\section*{Density and mode coordinate as basic variables}

Quantum-electrodynamical density functional theory (QEDFT) describes electrons and quantised light through the electron density $n(\mathbf r,t)$ and the mean coordinates of the light modes. Take nonrelativistic electrons of mass $m$, with $\hat{\mathbf R}=\sum_i\hat{\mathbf r}_i$, coupled in the dipole approximation to one mode of frequency $\omega_c$. In the length gauge and SI units,
\begin{equation}
\hat H=\hat H_e+\frac12\left[\hat p^2+\omega_c^2\left(\hat q-\frac{\boldsymbol\lambda\cdot\hat{\mathbf R}}{\omega_c}\right)^2\right]+\frac{j(t)}{\omega_c}\,\hat q .
\label{eq:H}
\end{equation}
Here $\hat H_e$ contains the kinetic energy, the electron repulsion and the external potential $v(\mathbf r,t)$, and $[\hat q,\hat p]=i\hbar$. The last term defines the external current variable $j$. The vector $\boldsymbol\lambda$ lies along the polarisation, with $\lambda^2=e^2/(\epsilon_0\epsilon_rV)$ for a mode volume $V$ in a lossless, nondispersive dielectric. Below, $q$ and $\mathbf R=\int\mathbf r\,n\,d^3r$ are expectation values.

The Heisenberg equations of the mode are linear, so averaging them needs no approximation:
\begin{equation}
\ddot q+\omega_c^2q=\omega_c\,\boldsymbol\lambda\cdot\mathbf R-\frac{j}{\omega_c}.
\label{eq:mode}
\end{equation}
Hence $(n,q)$ fixes $j$. Two evolutions with the same initial state and the same $(n,q)$ can then differ in $v$ alone. The coupling commutes with the density and leaves the continuity equation unchanged, so the Runge--Gross theorem applies: for potentials Taylor-expandable in time and vanishing surface terms, $v$ is fixed up to a function of time. The pair $(n,q)$ therefore fixes $(v,j)$.

\section*{The mean-field kernel}

The mode exerts the force $-\boldsymbol\lambda(\boldsymbol\lambda\cdot\hat{\mathbf R}-\omega_c\hat q)$ on each electron. Replacing this operator by its average gives the mean-field potential
\begin{equation}
v_{\rm mf}=(\boldsymbol\lambda\cdot\mathbf r)\,(\boldsymbol\lambda\cdot\mathbf R-\omega_cq).
\label{eq:vmf}
\end{equation}
For perturbations proportional to $e^{-i\omega t}$ at fixed $j$, Eq.~\eqref{eq:mode} gives $\delta q=\omega_c\,\boldsymbol\lambda\cdot\delta\mathbf R/(\omega_c^2-\omega^2)$. Eliminating $\delta q$ yields $\delta v_{\rm mf}=\int f\,\delta n\,d^3r'$, with
\begin{equation}
f(\mathbf r,\mathbf r',\omega)=(\boldsymbol\lambda\cdot\mathbf r)(\boldsymbol\lambda\cdot\mathbf r')\,\frac{\omega^2}{\omega^2-\omega_c^2}.
\label{eq:f}
\end{equation}
The kernel vanishes at $\omega=0$: the mode shifts by $\delta q=\boldsymbol\lambda\cdot\delta\mathbf R/\omega_c$, and the two terms of Eq.~\eqref{eq:vmf} cancel.

\section*{One electron, one mode}

Model a semiconductor quantum dot as one electron of effective mass $m$ moving along the polarisation axis $x$, in the potential $v=\frac12m\omega_0^2x^2-F(t)x$. All forces are linear, so the equations for $X=\langle\hat x\rangle$ and $q$ close. Solved for the drives, they read
\begin{equation}
\begin{aligned}
F&=m(\ddot X+\omega_0^2X)+\lambda(\lambda X-\omega_cq),\\
j&=\omega_c\,(\omega_c\lambda X-\ddot q-\omega_c^2q).
\end{aligned}
\label{eq:map}
\end{equation}
This is the QEDFT mapping written out: the first moment of the density and the mode coordinate determine both drives.

Set $j=0$, define $g=\lambda/\sqrt m$ and eliminate $q$. The response $\chi=X/F$ obeys
\begin{equation}
\frac1\chi=m\left[\omega_0^2-\omega^2+\frac{g^2\omega^2}{\omega^2-\omega_c^2}\right].
\label{eq:chi}
\end{equation}
Now compare with the general kernel. Equation~\eqref{eq:f} adds the force $-\lambda^2\omega^2X/(\omega^2-\omega_c^2)$ to a bare oscillator with $1/\chi_0=m(\omega_0^2-\omega^2)$, which reproduces Eq.~\eqref{eq:chi}. The mean-field kernel thus gives this model's dipole response exactly, at any coupling. In particular, $\chi(0)=1/(m\omega_0^2)$ is independent of $\lambda$.

The poles of $\chi$ are the two polariton frequencies,
\begin{equation}
\Omega_\pm=\frac12\left[\sqrt{(\omega_0+\omega_c)^2+g^2}\pm\sqrt{(\omega_0-\omega_c)^2+g^2}\right].
\end{equation}
In the coordinates $(\sqrt m\,x,q)$, the undriven Hamiltonian~\eqref{eq:H} describes two oscillators with the force matrix
\begin{equation}
K=\begin{pmatrix}\omega_0^2+g^2&-g\omega_c\\-g\omega_c&\omega_c^2\end{pmatrix}.
\end{equation}
Its eigenvalues are $\Omega_\pm^2$, so $\hbar\Omega_\pm$ are the excitation quanta of the full quantum problem. At resonance, $\omega_c=\omega_0$, their splitting is $\hbar g$.

Assume the model parameters $m=0.07\,m_e$, $\epsilon_r=12$, $\hbar\omega_0=\hbar\omega_c=10$ meV and $V=(100\ \mathrm{nm})^3$. Then $\hbar g=1.28$ meV, and the polaritons lie at $9.38$ and $10.66$ meV.

The two polariton branches avoid each other where the bare mode and dot energies cross, and they come closest at resonance, with the gap $\hbar g=1.28$ meV. The figure shows $\hbar\Omega_\pm$ against $\hbar\omega_c$ at fixed $\hbar\omega_0=10$ meV and fixed mode volume, so that $g$ is constant. Away from resonance, one branch approaches the bare dot energy and the other the bare mode energy.

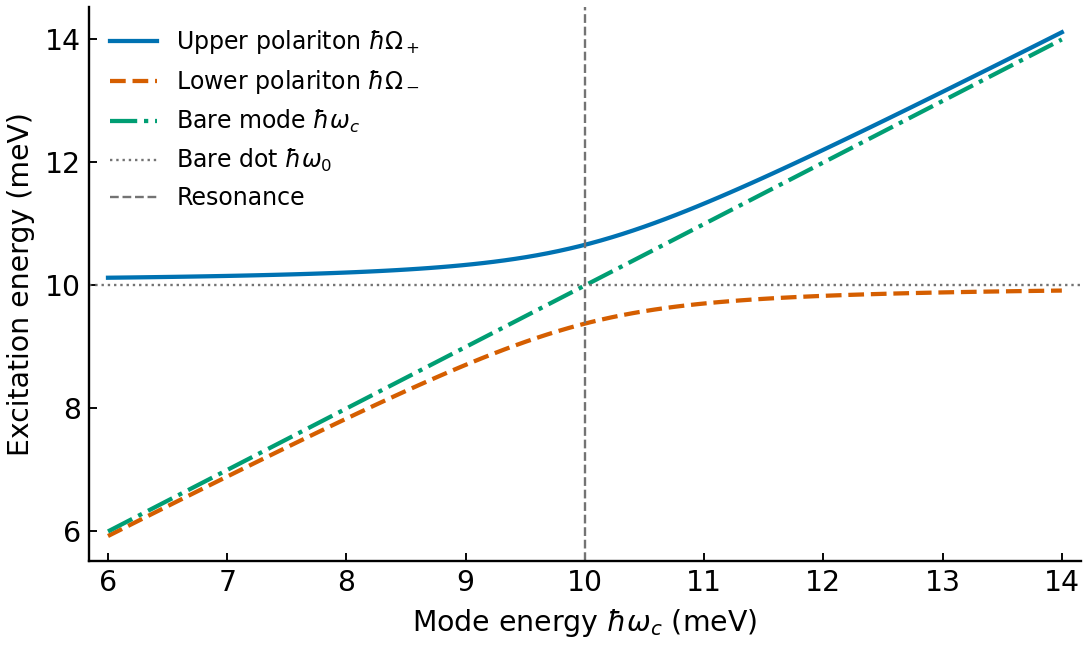

\section*{What the mean field leaves out}

In the undriven ground state $X=q=0$, so $v_{\rm mf}=0$ and the mean-field density is the bare Gaussian of variance $\hbar/(2m\omega_0)$. The coupled ground state also has a Gaussian density. Using $K^{1/2}=(K+\omega_0\omega_c\mathbf 1)/(\Omega_++\Omega_-)$, its variance is
\begin{equation}
\sigma^2=\frac{\hbar}{2m}\left(K^{-1/2}\right)_{11}=\frac{\hbar}{2m\omega_0}\left[1+\frac{g^2}{(\omega_0+\omega_c)^2}\right]^{-1/2},
\end{equation}
which is $0.20$ percent smaller for our parameters. An uncoupled Kohn--Sham electron reproduces this density in a parabola of frequency $\hbar/(2m\sigma^2)$. Subtracting the bare parabola leaves the photon exchange-correlation potential, up to a constant:
\begin{equation}
v_{\rm xc}(x)=\frac{\lambda^2\omega_0^2\,x^2}{2(\omega_0+\omega_c)^2}.
\end{equation}
The mean field therefore captures the motion of the density's centre, while its width requires $v_{\rm xc}$.

\section*{Many modes: the radiative width}

Replace the cavity by a large box of the same dielectric, keeping modes with frequencies $\nu$ up to a cutoff $\Lambda>\omega_0$. Each mode obeys Eq.~\eqref{eq:mode}, so the kernels add and $1/\chi=m[\omega_0^2-\omega^2+\Sigma(\omega)]$, where $\Sigma$ sums the last term of Eq.~\eqref{eq:chi} over the modes.

There are $V\epsilon_r^{3/2}\nu^2/(\pi^2c^3)$ modes per unit angular frequency, and the directional average of $\lambda_x^2$ is $\lambda^2/3$. The weight of $g^2$ per unit angular frequency is therefore $2\tau\nu^2/\pi$, with $\tau=e^2\sqrt{\epsilon_r}/(6\pi\epsilon_0mc^3)$. In the continuum limit, the retarded sum for $0<\omega<\Lambda$ is
\begin{equation}
\begin{aligned}
\Sigma(\omega)&=\frac{2\tau}{\pi}\int_0^\Lambda\frac{\omega^2\nu^2\,d\nu}{(\omega+i0)^2-\nu^2}\\
&=\frac{2\tau\omega^2}{\pi}\left[\frac\omega2\ln\frac{\Lambda+\omega}{\Lambda-\omega}-\Lambda\right]-i\tau\omega^3 .
\end{aligned}
\end{equation}
To first order in $\tau$, the pole at $\omega_0$ moves by $\Sigma(\omega_0)/(2\omega_0)$. Writing the imaginary part of this shift as $-\Gamma/2$ gives the energy decay rate
\begin{equation}
\Gamma=\tau\omega_0^2=\frac{e^2\sqrt{\epsilon_r}\,\omega_0^2}{6\pi\epsilon_0mc^3},
\end{equation}
independent of the cutoff. It equals the golden-rule emission rate $\sqrt{\epsilon_r}\,e^2\omega_0^3|x_{01}|^2/(3\pi\epsilon_0\hbar c^3)$, since the oscillator's transition matrix element obeys $|x_{01}|^2=\hbar/(2m\omega_0)$. The model dot has a radiative width $\hbar\Gamma=4.71 \times 10^{-11}$ eV and a lifetime $1/\Gamma=14.0\ \mu$s.